# How does one-photon exchange lead to the Rosenbluth formula?

**Question**

I want to derive the elastic electron–proton cross section without assuming that the proton is a point particle. The formula I am aiming at is

$$\frac{d\sigma}{d\Omega}=\sigma_{\rm Mott}\,\frac{E'}{E}\;\frac{G_E^2+(\tau/\varepsilon)\,G_M^2}{1+\tau}.$$

Why do two form factors suffice, where do $G_E=F_1-\tau\kappa F_2$ and $G_M=F_1+\kappa F_2$ come from, and how does the factor $1/\varepsilon$ arise? I would also like to see numbers for backward scattering of 855 MeV electrons on liquid hydrogen.

---

**Answer**

The plan is to count the form factors in the frame where the proton reverses its momentum, build the proton tensor there, write it covariantly, and contract it with the electron tensor in the laboratory.

## Premises and conventions

1. One photon is exchanged, at lowest order in $\alpha$.
2. The target has spin ½ and mass $M$. It is free, at rest in the laboratory, and stays a proton.
3. Its electromagnetic current is Lorentz covariant, Hermitian, conserved, and respects parity.
4. The electron is a point Dirac particle whose mass is set to zero.
5. Beam and target are unpolarised, and final spins are not recorded.

Units are $\hbar=c=1$ until the numerical part, with $\alpha=e^2/4\pi$ and $e>0$. The metric is $(+,-,-,-)$, $\sigma^{\mu\nu}=\frac{i}{2}[\gamma^\mu,\gamma^\nu]$, and states are normalised to $2p^0(2\pi)^3\delta^3$.

The electron goes from $k$ to $k'$ and the proton from $p$ to $p'$. In the laboratory the electron energies are $E$ and $E'$, and $\theta$ is the scattering angle. Define

$$q=k-k'=p'-p,\qquad P=p+p',\qquad Q^2=-q^2>0,\qquad \tau=\frac{Q^2}{4M^2}.$$

Since $p^2=p'^2=M^2$,

$$P\cdot q=p'^2-p^2=0,\qquad P^2=4M^2-q^2=4M^2(1+\tau).$$

## Step 1: two form factors

$P$ is timelike, so there is a frame with $\mathbf P=0$, the Breit frame. There $P\cdot q=0$ gives $q^0=0$, hence

$$\mathbf p=-\tfrac12\mathbf q,\qquad \mathbf p'=+\tfrac12\mathbf q,\qquad |\mathbf q|^2=Q^2,\qquad p^0=p'^0=E_B=M\sqrt{1+\tau}.$$

Let the two-component spinors $\chi,\chi'$ describe the proton spin, with moving states obtained by pure boosts from rest. The current matrix element, with the factor $e$ taken out, is

$$J^\mu=\langle p'|J^\mu(0)|p\rangle=\chi'^\dagger A^\mu(\mathbf q)\,\chi .$$

Each $A^\mu$ is a 2×2 matrix, so it is a combination of $1$ and $\boldsymbol\sigma$. Rotational covariance permits

- for $A^0$: the scalars $1$ and $\boldsymbol\sigma\cdot\mathbf q$;
- for $\mathbf A$: the vectors $\mathbf q$, $\boldsymbol\sigma$, $\mathbf q\,(\boldsymbol\sigma\cdot\mathbf q)$ and $\boldsymbol\sigma\times\mathbf q$,

with coefficients that depend on $Q^2$.

Parity reverses $\mathbf q$ and leaves $\boldsymbol\sigma$ unchanged. It requires $A^0(-\mathbf q)=A^0(\mathbf q)$ and $\mathbf A(-\mathbf q)=-\mathbf A(\mathbf q)$. This removes $\boldsymbol\sigma\cdot\mathbf q$ from $A^0$, and $\boldsymbol\sigma$ and $\mathbf q(\boldsymbol\sigma\cdot\mathbf q)$ from $\mathbf A$.

Current conservation, $q_\mu J^\mu=0$, reads $\mathbf q\cdot\mathbf A=0$ because $q^0=0$. It removes the term along $\mathbf q$. Two functions remain, which we name by

$$A^0=2M\,G_E(Q^2),\qquad \mathbf A=i\,G_M(Q^2)\,\boldsymbol\sigma\times\mathbf q. \tag{1}$$

Hermiticity of the current means $A^\mu(\mathbf q)^\dagger=A^\mu(-\mathbf q)$. Applied to (1), it makes $G_E$ and $G_M$ real.

## Step 2: relation to $F_1$ and $F_2$

Consider the covariant expression

$$J^\mu=\bar u(p')\left[F_1\gamma^\mu+\frac{\kappa F_2}{2M}\,i\sigma^{\mu\nu}q_\nu\right]u(p). \tag{2}$$

It is conserved: $\bar u'\,q\!\!\!/\,u=\bar u'(p\!\!\!/'-p\!\!\!/)u=0$ by the Dirac equation, and $\sigma^{\mu\nu}q_\mu q_\nu=0$ by antisymmetry. To compare it with (1), first eliminate $\sigma^{\mu\nu}$. From $\gamma^\mu\gamma^\nu=g^{\mu\nu}-i\sigma^{\mu\nu}$,

$$2M\,\bar u'\gamma^\mu u=\bar u'(p\!\!\!/'\gamma^\mu+\gamma^\mu p\!\!\!/)u=\bar u'\left(P^\mu+i\sigma^{\mu\nu}q_\nu\right)u ,$$

so that

$$J^\mu=(F_1+\kappa F_2)\,\bar u'\gamma^\mu u-\frac{\kappa F_2}{2M}\,P^\mu\,\bar u'u. \tag{3}$$

In the Dirac representation

$$u(p)=\sqrt{p^0+M}\begin{pmatrix}\chi\\[2pt] \dfrac{\boldsymbol\sigma\cdot\mathbf p}{p^0+M}\,\chi\end{pmatrix}.$$

Insert the Breit momenta and use $Q^2/4=E_B^2-M^2=(E_B-M)(E_B+M)$. Omitting $\chi'^\dagger$ and $\chi$,

$$\bar u'\gamma^0u\to(E_B+M)-\frac{Q^2/4}{E_B+M}=2M,$$

$$\bar u'u\to(E_B+M)+\frac{Q^2/4}{E_B+M}=2E_B,$$

$$\bar u'\gamma^iu\to\sigma_i\,(\boldsymbol\sigma\cdot\mathbf p)+(\boldsymbol\sigma\cdot\mathbf p')\,\sigma_i=\tfrac12[\boldsymbol\sigma\cdot\mathbf q,\sigma_i]=i(\boldsymbol\sigma\times\mathbf q)_i .$$

With $P^0=2E_B$, $\mathbf P=0$ and $E_B^2=M^2(1+\tau)$, equation (3) becomes

$$A^0=2M(F_1+\kappa F_2)-\frac{\kappa F_2}{2M}\,4E_B^2=2M(F_1-\tau\kappa F_2),$$

$$\mathbf A=(F_1+\kappa F_2)\,i\boldsymbol\sigma\times\mathbf q .$$

Comparison with (1) gives

$$\boxed{G_E=F_1-\tau\kappa F_2,\qquad G_M=F_1+\kappa F_2.}$$

These relations can be inverted for every $\tau>0$:

$$F_1=\frac{G_E+\tau G_M}{1+\tau},\qquad \kappa F_2=\frac{G_M-G_E}{1+\tau}.$$

So (2) reproduces any current allowed in Step 1. Both sides are four-vectors, and their equality in the Breit frame for all spin states carries over to every frame.

At $Q^2=0$ the unit charge of the proton fixes $G_E(0)=F_1(0)=1$. Normalising $F_2(0)=1$ defines $\kappa$, so $G_M(0)=1+\kappa$.

## Step 3: the proton tensor

Averaging over initial and summing over final proton spins gives

$$W^{\mu\nu}=\tfrac12\sum_{\rm spins}J^\mu J^{\nu*}=\tfrac12\,{\rm tr}\left(A^\mu A^{\nu\dagger}\right).$$

Insert (1). The mixed components vanish because ${\rm tr}\,\boldsymbol\sigma=0$. The others follow from ${\rm tr}(\sigma_i\sigma_j)=2\delta_{ij}$:

$$W^{00}=4M^2G_E^2,\qquad W^{ij}=G_M^2\left(Q^2\delta_{ij}-q_iq_j\right),\qquad W^{0i}=0.$$

Charge and magnetic parts therefore do not interfere. Two covariant tensors have these components in the Breit frame:

- $P^\mu P^\nu/P^2$ has a 00 component equal to 1 and no others.
- $-g^{\mu\nu}+q^\mu q^\nu/q^2+P^\mu P^\nu/P^2$ has no 00 or $0i$ components, and its $ij$ components are $\delta_{ij}-q_iq_j/Q^2$.

Hence

$$W^{\mu\nu}=4M^2G_E^2\,\frac{P^\mu P^\nu}{P^2}+Q^2G_M^2\left(-g^{\mu\nu}+\frac{q^\mu q^\nu}{q^2}+\frac{P^\mu P^\nu}{P^2}\right).$$

Collecting the $P^\mu P^\nu$ terms with $P^2=4M^2(1+\tau)$ and $Q^2=4M^2\tau$,

$$W^{\mu\nu}=\frac{G_E^2+\tau G_M^2}{1+\tau}\,P^\mu P^\nu+Q^2G_M^2\left(-g^{\mu\nu}+\frac{q^\mu q^\nu}{q^2}\right). \tag{4}$$

## Step 4: the electron tensor and the contraction

For a massless electron $\sum u\bar u=k\!\!\!/$, and $q^2=-2k\cdot k'$ gives $k\cdot k'=Q^2/2$. The spin-averaged electron tensor is

$$L_{\mu\nu}=\tfrac12{\rm tr}\left[k\!\!\!/'\gamma_\mu k\!\!\!/\gamma_\nu\right]=2\left(k'_\mu k_\nu+k_\mu k'_\nu\right)-Q^2g_{\mu\nu}.$$

Using $q\cdot k'=Q^2/2$ and $q\cdot k=-Q^2/2$,

$$q^\mu L_{\mu\nu}=Q^2(k_\nu-k'_\nu)-Q^2q_\nu=0,$$

so the $q^\mu q^\nu$ term in (4) drops out. The trace is $g^{\mu\nu}L_{\mu\nu}=2Q^2-4Q^2=-2Q^2$. Also, $P\cdot q=0$ implies $P\cdot k'=P\cdot k$. Therefore

$$L_{\mu\nu}W^{\mu\nu}=\frac{G_E^2+\tau G_M^2}{1+\tau}\left[4(P\cdot k)^2-Q^2P^2\right]+2Q^4G_M^2. \tag{5}$$

Now go to the laboratory, where $p=(M,\mathbf 0)$. The condition $(p+q)^2=M^2$ and the massless electron momenta give

$$Q^2=2M(E-E'),\qquad Q^2=4EE'\sin^2\frac\theta2. \tag{6}$$

The first of these yields

$$P\cdot k=(2p+q)\cdot k=2ME-\tfrac12Q^2=M(E+E').$$

Since $P^2=4M^2+Q^2$ and $Q^4=4M^2(E-E')^2$,

$$4(P\cdot k)^2-Q^2P^2=4M^2\left[(E+E')^2-(E-E')^2-Q^2\right]$$
$$=4M^2\left[4EE'-Q^2\right]=16M^2EE'\cos^2\frac\theta2 .$$

For the last term in (5), replace one factor $Q^2$ by $4M^2\tau$ and the other by (6):

$$2Q^4=32M^2\tau EE'\sin^2\frac\theta2 .$$

Together,

$$L_{\mu\nu}W^{\mu\nu}=16M^2EE'\cos^2\frac\theta2\left[\frac{G_E^2+\tau G_M^2}{1+\tau}+2\tau G_M^2\tan^2\frac\theta2\right]. \tag{7}$$

## Step 5: from the amplitude to the cross section

With electron charge $-e$, proton charge $+e$ and photon propagator $-ig_{\mu\nu}/q^2$, the amplitude is

$$\mathcal M=\frac{e^2}{Q^2}\,\bar u(k')\gamma_\mu u(k)\,J^\mu,\qquad \overline{|\mathcal M|^2}=\frac{16\pi^2\alpha^2}{Q^4}\,L_{\mu\nu}W^{\mu\nu}.$$

A term proportional to $q_\mu q_\nu$ in the propagator would not contribute, since both currents are conserved.

The flux factor for a massless projectile on a target at rest is $4p\cdot k=4ME$. In the two-body phase space, the integral over $\mathbf p'$ uses up three delta functions and leaves the mass-shell condition:

$$d\Phi=\frac{d\Omega}{4\pi^2}\int\frac{E'\,dE'}{2}\;\delta\Big(2M(E-E')-2EE'(1-\cos\theta)\Big).$$

The zero of the argument is

$$E'=\frac{E}{1+(E/M)(1-\cos\theta)}, \tag{8}$$

and the magnitude of its derivative with respect to $E'$ is $2M+2E(1-\cos\theta)=2ME/E'$. Thus

$$d\Phi=\frac{E'^2}{16\pi^2ME}\,d\Omega,\qquad \frac{d\sigma}{d\Omega}=\frac{\overline{|\mathcal M|^2}}{64\pi^2M^2}\,\frac{E'^2}{E^2}. \tag{9}$$

Insert (7) and $Q^4=16E^2E'^2\sin^4(\theta/2)$. The prefactor of the square bracket becomes

$$\frac{16\pi^2\alpha^2}{16E^2E'^2\sin^4\frac\theta2}\cdot16M^2EE'\cos^2\frac\theta2\cdot\frac{E'^2}{64\pi^2M^2E^2}=\frac{\alpha^2\cos^2\frac\theta2}{4E^2\sin^4\frac\theta2}\,\frac{E'}{E}.$$

The first factor is the Mott cross section without recoil, $\sigma_{\rm Mott}$. Finally, put the square bracket over the common denominator $1+\tau$. The coefficient of $\tau G_M^2$ in the numerator is then

$$\frac1\varepsilon=1+2(1+\tau)\tan^2\frac\theta2,$$

and the result is

$$\boxed{\frac{d\sigma}{d\Omega}=\frac{\alpha^2\cos^2\frac\theta2}{4E^2\sin^4\frac\theta2}\;\frac{E'}{E}\;\frac{G_E^2+(\tau/\varepsilon)\,G_M^2}{1+\tau}} \tag{10}$$

It holds under premises 1 to 5.

## Two limits

**Point Dirac target.** Setting $F_1=1$ and $\kappa F_2=0$ gives $G_E=G_M=1$. The last fraction in (10) becomes

$$\frac{1+\tau+2\tau(1+\tau)\tan^2\frac\theta2}{1+\tau}=1+2\tau\tan^2\frac\theta2 .$$

**Exactly backward scattering.** As $\theta\to\pi$, $\sigma_{\rm Mott}$ vanishes like $\cos^2(\theta/2)$, while $1/\varepsilon$ grows like $\tan^2(\theta/2)$. Their product stays finite:

$$\left.\frac{d\sigma}{d\Omega}\right|_{\theta=\pi}=\frac{\alpha^2}{2E^2}\,\frac{E'}{E}\,\tau\,G_M^2 .$$

The charge term has dropped out, so in this limit the cross section depends on $G_M$ and not on $G_E$.

## Numbers for backward scattering on liquid hydrogen

Take $E=$ 855 MeV and $\theta=$ 160°, and treat the protons of the liquid as free and at rest. The proton rest energy is 938.27 MeV. The derivation leaves the two form factors open, so I use a model with an assumed common dipole shape,

$$G_E=G_D,\qquad G_M=(1+\kappa)\,G_D,\qquad G_D=\left(1+\frac{Q^2}{\Lambda^2}\right)^{-2},$$

with assumed parameters $\kappa=$ 1.8 and $\Lambda=$ 840 MeV. The cross sections below are results of this model.

**Kinematics.** Equation (8) gives $E'=$ 309 MeV. Then (6) gives $Q^2=$ 1.02 GeV², so $\tau=$ 0.291 and $1/\varepsilon=$ 84.0.

**Form factors.** The model gives $G_E=$ 0.166 and $G_M=$ 0.466.

**Cross section.** Restoring units multiplies $\sigma_{\rm Mott}$ by $(\hbar c)^2$:

| Quantity | Value |
|---|---|
| $\sigma_{\rm Mott}$ | 2.27 × 10⁻³⁴ cm²/sr |
| recoil factor $E'/E$ | 0.361 |
| last fraction in (10) | 4.13 |
| $d\sigma/d\Omega$ | 3.39 × 10⁻³⁴ cm²/sr |

The magnetic term supplies 99.5 percent of this cross section. A point Dirac target of the same mass would have 19.7 as its last fraction, so the model cross section is 0.209 times the point-target value.

The cross section $d\sigma/d\Omega$ of the model is plotted against the scattering angle, together with its $G_E^2$ and $G_M^2$ terms, at fixed $E=$ 855 MeV, $\kappa=$ 1.8 and $\Lambda=$ 840 MeV. The charge term is the larger one at small angles, but the magnetic term overtakes it as $\theta$ grows. Towards backward angles the charge term falls away and the full curve merges with the magnetic one.

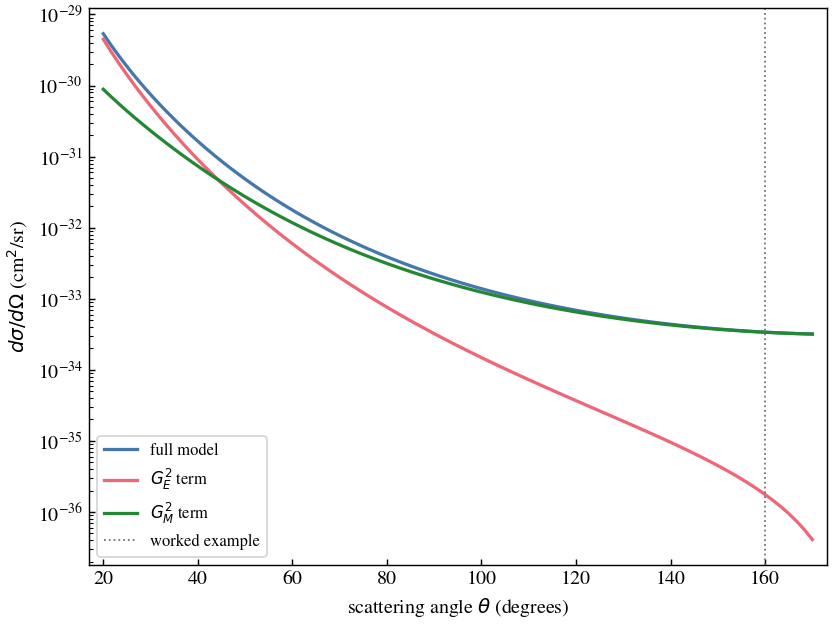

**Count rate.** Let $\dot N_e=$ 6 × 10¹³ electrons per second cross a liquid of length $\ell=$ 5 cm, with an assumed proton density $n=$ 4 × 10²² cm⁻³. Let the detector cover $\Delta\Omega=$ 0.005 sr. With an unattenuated beam, a cross section taken as constant over the detector, and every elastic electron in that solid angle counted, the rate is

$$\dot N=\dot N_e\,n\,\ell\,\frac{d\sigma}{d\Omega}\,\Delta\Omega ,$$

which gives **20.3 elastic events per second**.